# Does an uneven diamond layer matter if the pad dresser does not rotate?

**Question**

A conditioner disc of radius $a$ turns at angular velocity $w$. Its centre stays at distance $c$ from the centre of a pad that turns at $\Omega$. For diamonds spread evenly over the disc, the mean-square sliding speed is

$$\langle u^2\rangle=\Omega^2c^2+\tfrac12(\Omega-w)^2a^2 ,$$

which at fixed $\Omega$ and $c$ is least, and uniform over the disc, at $w=\Omega$.

My dresser does not rotate, so $w=0$, and the pad runs at 30 rpm. For the dimensions, take the assumed values $a=$ 50 mm and $c=$ 150 mm. Where does the even spread enter, and what changes if one side of the disc carries more diamonds than the other?

---

**Answer**

The even spread enters twice: it puts the centroid of the diamonds at the disc centre, and it fixes their mean-square distance from that centre. A lopsided layer breaks the first condition. The resulting correction averages out over each turn of a rotating disc, but it stays in place on a disc that is held still. With enough extra diamonds on the side facing the pad centre, your held dresser even has a lower rms speed than one turning at $w=\Omega$.

### Where the assumption enters

Both angular velocities are measured in the laboratory frame, about parallel axes, and are positive in the same sense. The pad is rigid and flat, the whole disc lies on it, and every diamond counts equally in the average.

Put the origin at the disc centre, with $x$ pointing away from the pad centre. A diamond at $(x,y)$ has velocity $w(-y,\,x)$, and the pad beneath it has velocity $\Omega(-y,\,c+x)$. The difference is the sliding velocity:

$$\mathbf u=\big((\Omega-w)\,y,\;-(\Omega-w)\,x-\Omega c\big).$$

Squaring it and averaging over the diamonds gives

$$\langle u^2\rangle=\Omega^2c^2+2\Omega(\Omega-w)\,c\,\langle x\rangle+(\Omega-w)^2\langle x^2+y^2\rangle .$$

Nothing has been assumed so far about how the diamonds are distributed. An even spread now supplies two facts:

- $\langle x\rangle=0$, which removes the middle term;
- $\langle x^2+y^2\rangle=a^2/2$, which sets the last term.

Together they give the formula in your question.

### The first correction

Let the density of diamonds vary linearly across the disc. The fraction of diamonds per unit area is then

$$p(x,y)=\frac{1}{\pi a^2}\left[1+\frac{g}{a}\,(x\cos\varphi+y\sin\varphi)\right],\qquad 0\le g\le 1 .$$

Here $\varphi$ is the angle from the $x$ axis to the direction in which the density rises. The bound on $g$ keeps the density from going negative. The added term integrates to zero over the disc, so $p$ stays normalised.

For the centroid, use $\int x^2\,dA=\pi a^4/4$ and $\int xy\,dA=0$:

$$\langle x\rangle=\frac{g\cos\varphi}{\pi a^3}\cdot\frac{\pi a^4}{4}=\frac{g\,a\cos\varphi}{4}.$$

The mean-square distance does not change. The added density is odd under $(x,y)\to(-x,-y)$, while $x^2+y^2$ is even, so their product integrates to zero. Therefore

$$\boxed{\langle u^2\rangle=\Omega^2c^2+\tfrac12(\Omega-w)^2a^2+\tfrac12\,g\,\Omega(\Omega-w)\,a\,c\cos\varphi}$$

For this linear density there are no further terms in $g$.

### Why holding the disc still matters

On a turning disc the dense side turns too, so $\varphi=\varphi_0+wt$. Over a time $T$ the cosine averages to

$$\overline{\cos\varphi}=\frac{\sin(\varphi_0+wT)-\sin\varphi_0}{wT}.$$

This vanishes after any whole number of turns, and its size never exceeds $2/(|w|T)$. As $w\to0$ at fixed $T$ it tends to $\cos\varphi_0$, so a held disc keeps the full correction:

$$\langle u^2\rangle_{w=0}=\Omega^2\left(c^2+\tfrac12a^2+\tfrac12\,g\,a\,c\cos\varphi_0\right).$$

There is a direct way to see this. A diamond on a held disc slides at $\Omega$ times its distance from the pad centre. With your dimensions, that speed runs from 314 mm/s at the inner edge of the disc to 628 mm/s at the outer edge. Moving diamonds towards the inner edge therefore lowers the mean square.

### How large it is at 30 rpm

The pad's angular velocity is $\Omega=$ 3.14 rad/s. Take an assumed gradient $g=$ 0.4. To picture this value, cut the disc in half across the gradient. The denser half holds a fraction $\tfrac12+2g/(3\pi)$ of the diamonds, which here is 58.5 %.

| Disc | $\langle u^2\rangle$ (m²/s²) | rms speed (mm/s) |
|---|---|---|
| held, even layer | 0.234 | 484 |
| held, dense side outward ($\varphi_0=0$) | 0.249 | 499 |
| held, dense side inward ($\varphi_0=\pi$) | 0.220 | 469 |
| turning at $w=\Omega$, either layer | 0.222 | 471 |

The correction is ±6.32 % of the even-layer mean square. In rms speed, that is a rise of 3.11 % with the dense side outward, or a fall of 3.21 % with it inward. These figures belong to the model with the assumed dimensions and gradient.

The percentage hides a second comparison. For a held disc, the ratio of the correction to the term $\tfrac12\Omega^2a^2$ is $g\,(c/a)\cos\varphi_0$. Its size in the two lopsided rows is 1.20, so the correction there is larger in size than the finite-radius term of an even layer.

### What happens to the minimum at $w=\Omega$

At $w=\Omega$ the sliding velocity is $(0,-\Omega c)$ for every diamond. The speed is therefore uniform whatever the layer looks like, and that part of the result does not need an even spread.

The claim that this speed is the least can fail when the layer is lopsided. The held disc has the lower mean square when

$$\tfrac12a^2+\tfrac12\,g\,a\,c\cos\varphi_0<0,\qquad\text{that is,}\qquad -g\cos\varphi_0>\frac ac .$$

Since $g\le1$, this requires $c>a$. With the dense side facing the pad centre, your dimensions put the threshold at $g=$ 0.333, or 57.1 % of the diamonds in the inner half. The assumed gradient is above it, which is why the third row of the table lies below the fourth.

This threshold is the crossing of two lines when the rms speed is plotted against $g$, with $a=$ 50 mm, $c=$ 150 mm and the pad at 30 rpm. The curve for the dense side inward falls below the level for $w=\Omega$ at $g=$ 0.333, while the other two held mountings stay above that level for every $g$.

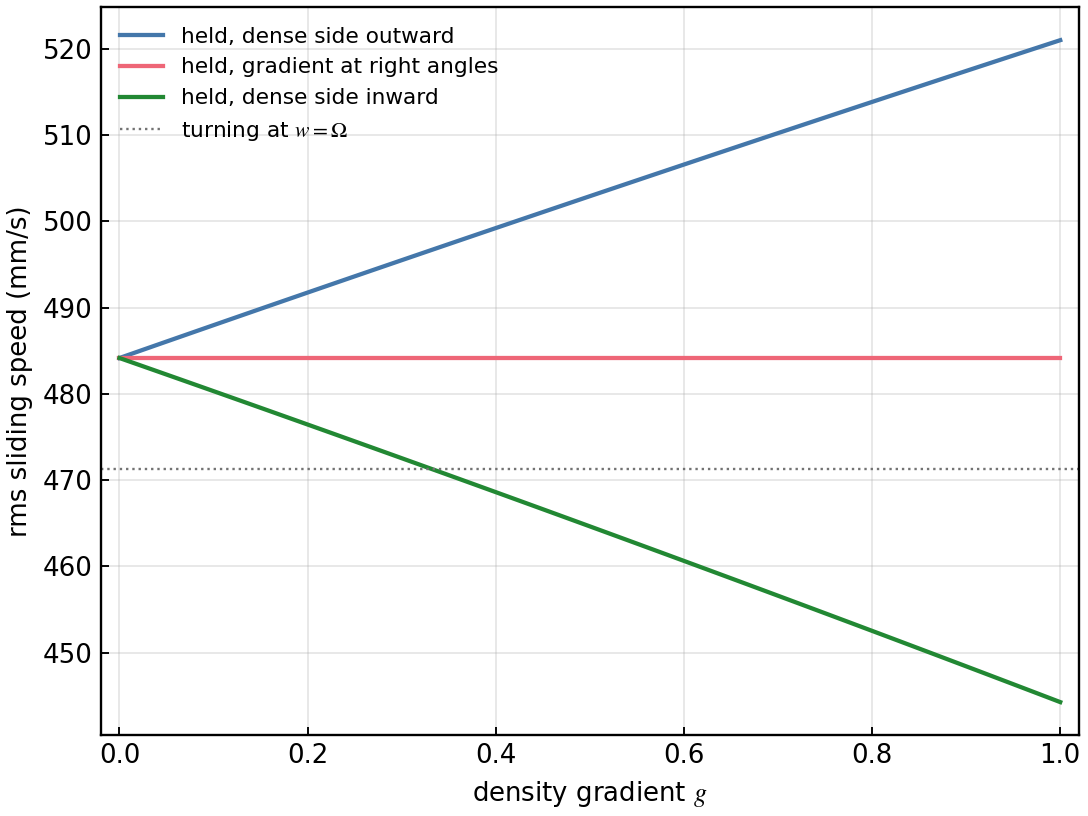

Beyond this threshold, the held disc also has a lower mean square than every rotating setting averaged over whole turns. Each of those averages is $\Omega^2c^2+\tfrac12(\Omega-w)^2a^2$, which cannot fall below $\Omega^2c^2$.

For your dresser, then, the orientation in which the disc is mounted is part of the speed calculation. Mounting it with the density gradient at right angles to the line from the pad centre makes $\cos\varphi_0=0$, and the even-layer value returns without any rotation.